## Margin comments: class 3m under pressure and uniaxial load

**Where the 2 sits.** At zero field and fixed temperature, with tension positive, let
$$P_i=d_{ijk}\sigma_{jk}=d_{in}\sigma_n,\qquad P_i=e_{ijk}S_{jk}=e_{in}S_n .$$
The pairs 23, 13, 12 become $n=4,5,6$, with $\sigma_n=\sigma_{jk}$ but $S_n=2S_{jk}$. Each shear pair occurs twice in the tensor sum, so $d_{in}=2d_{ijk}$ and $e_{in}=e_{ijk}$ for these $n$. For $n\le3$ neither has a factor.

**Inspection with a threefold axis.** Put the axis along $x_3$ and contract $P_i$ with a vector $E_i$: $\Phi=E_iP_i$ must be invariant. Under the 120° rotation
$$E_+=E_1+iE_2,\quad \tau=\sigma_{13}+i\sigma_{23},\quad q=\sigma_{11}-\sigma_{22}+2i\sigma_{12}$$
gain the factors $\omega,\omega,\omega^2$, with $\omega=e^{2\pi i/3}$. This leaves $E_+q$, $E_+\tau^*$, $E_3\sigma_{33}$ and $E_3(\sigma_{11}+\sigma_{22})$. The mirror $x_1\to-x_1$ keeps $\mathrm{Im}\,E_+q$, $\mathrm{Re}\,E_+\tau^*$ and both $E_3$ terms:
$$\begin{aligned}\Phi={}&-d_{22}[E_2(\sigma_1-\sigma_2)+2E_1\sigma_6]+d_{15}(E_1\sigma_5+E_2\sigma_4)\\&+E_3[d_{31}(\sigma_1+\sigma_2)+d_{33}\sigma_3].\end{aligned}$$
Hence $d_{21}=-d_{22}$, $d_{16}=-2d_{22}$, $d_{24}=d_{15}$, $d_{32}=d_{31}$. For $e$, $2S_{12}=S_6$ gives $e_{16}=-e_{22}$.

**Two other classes.** In class 32, a twofold axis along $x_1$ keeps $\mathrm{Re}\,E_+q$ and $\mathrm{Im}\,E_+\tau^*$. So $d_{12}=-d_{11}$, $d_{25}=-d_{14}$, $d_{26}=-2d_{11}$, but $e_{26}=-e_{11}$. In $\bar43m$, twofold rotations about the cube axes leave components with three different indices, and the threefold axis along [111] makes them equal: $d_{14}=d_{25}=d_{36}$.

**Dimensionless groups.** Apply to class 3m a pressure $p$ and a compression $s$ along $(0,\sin\theta,\cos\theta)$, $0\le\theta\le\pi/2$. With $r=s/p$, $a=d_{31}/d_{33}$, $b=d_{22}/d_{15}$ and $G=\cos^2\theta+a\sin^2\theta$,
$$\frac{P_3}{p\,d_{33}}=-(1+2a+rG),\qquad \frac{P_2}{s\,d_{15}}=-(\sin\theta\cos\theta+b\sin^2\theta),$$
and $P_1=0$. Pressure drops out of $P_2$ because $d_{21}+d_{22}=0$.

**Load ratio.** For $G\ne0$ and $1+2a\ne0$, the relative correction to the pressure term is $rG/(1+2a)$ at small $r$; its inverse corrects the uniaxial term at large $r$. They cross at $r_*=|(1+2a)/G|$. If $G$ and $1+2a$ have opposite signs, $P_3$ vanishes there.

**Angle.** With $\varphi=\pi/2-\theta$:

| | small $\theta$ | small $\varphi$ |
|---|---|---|
| $G$ | $1-(1-a)\theta^2$ | $a+(1-a)\varphi^2$ |
| $-P_2/(s\,d_{15})$ | $\theta+b\theta^2$ | $b+\varphi$ |

The terms of $G$ cross at $\tan^2\theta_a=1/|a|$, those of $P_2$ at $\tan\theta_b=1/|b|$.

**Coefficient ratios.** The pressure factor $1+2a$ tends to 1 with correction $2a$, or to $2a$ with relative correction $1/(2a)$; the crossover is $|a|=1/2$. For $b>0$, $\theta_b\approx\pi/2-b$ at small $b$ and $1/b$ at large $b$.

**Imposed strain.** A uniaxial strain $\epsilon$ along the same direction gives $P_2=\epsilon(e_{22}\sin^2\theta+2e_{15}\sin\theta\cos\theta)$. The 2 returns through $S_4$, and the crossover is $\tan\theta=|2e_{15}/e_{22}|$.

**Numbers.** A model 3m crystal has assumed $d_{15}$, $d_{22}$, $d_{31}$, $d_{33}$ of 20, 5, −2, 10 pm/V (1 pm/V = 1 pC/N). Take $p$ = 100 MPa and $s$ = 20 MPa, so $r$ = 0.200.

| $\theta$ | $P_2$ (C/m²) | $P_3$ (C/m²) | $r_*$ |
|---|---|---|---|
| 0 | 0 | −8.00 × 10⁻⁴ | 0.600 |
| $\pi/4$ | −2.50 × 10⁻⁴ | −6.80 × 10⁻⁴ | 1.50 |
| $\pi/2$ | −1.00 × 10⁻⁴ | −5.60 × 10⁻⁴ | 3 |

Each row has $r<r_*$: pressure dominates $P_3$. The angular crossovers are $\theta_a$ = 65.9° and $\theta_b$ = 76.0°. Since $a<0$, $G$ vanishes at $\theta_a$, where $P_3$ is independent of $s$.

At which angles does the compression add to the pressure term in $P_3$, and at which does it oppose it? The plot shows $P_3/(p\,d_{33})$ against $\theta$ for $r$ = 0.200, 1 and 3, with $a$ = −0.200 held fixed. All three curves cross the pressure-only line at $\theta_a$: below this angle the compression adds to the pressure term, above it the two oppose each other, and for $r=3$ they cancel at $\theta=\pi/2$.

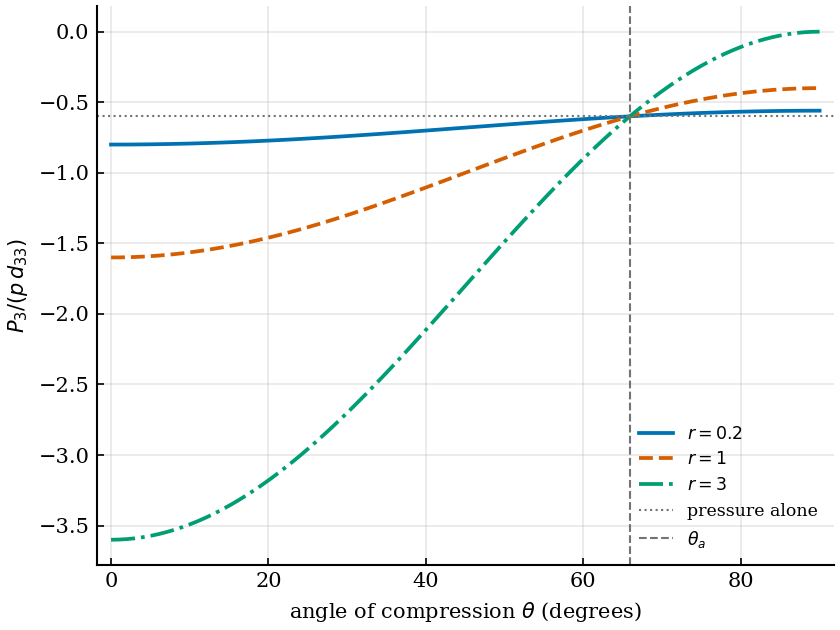

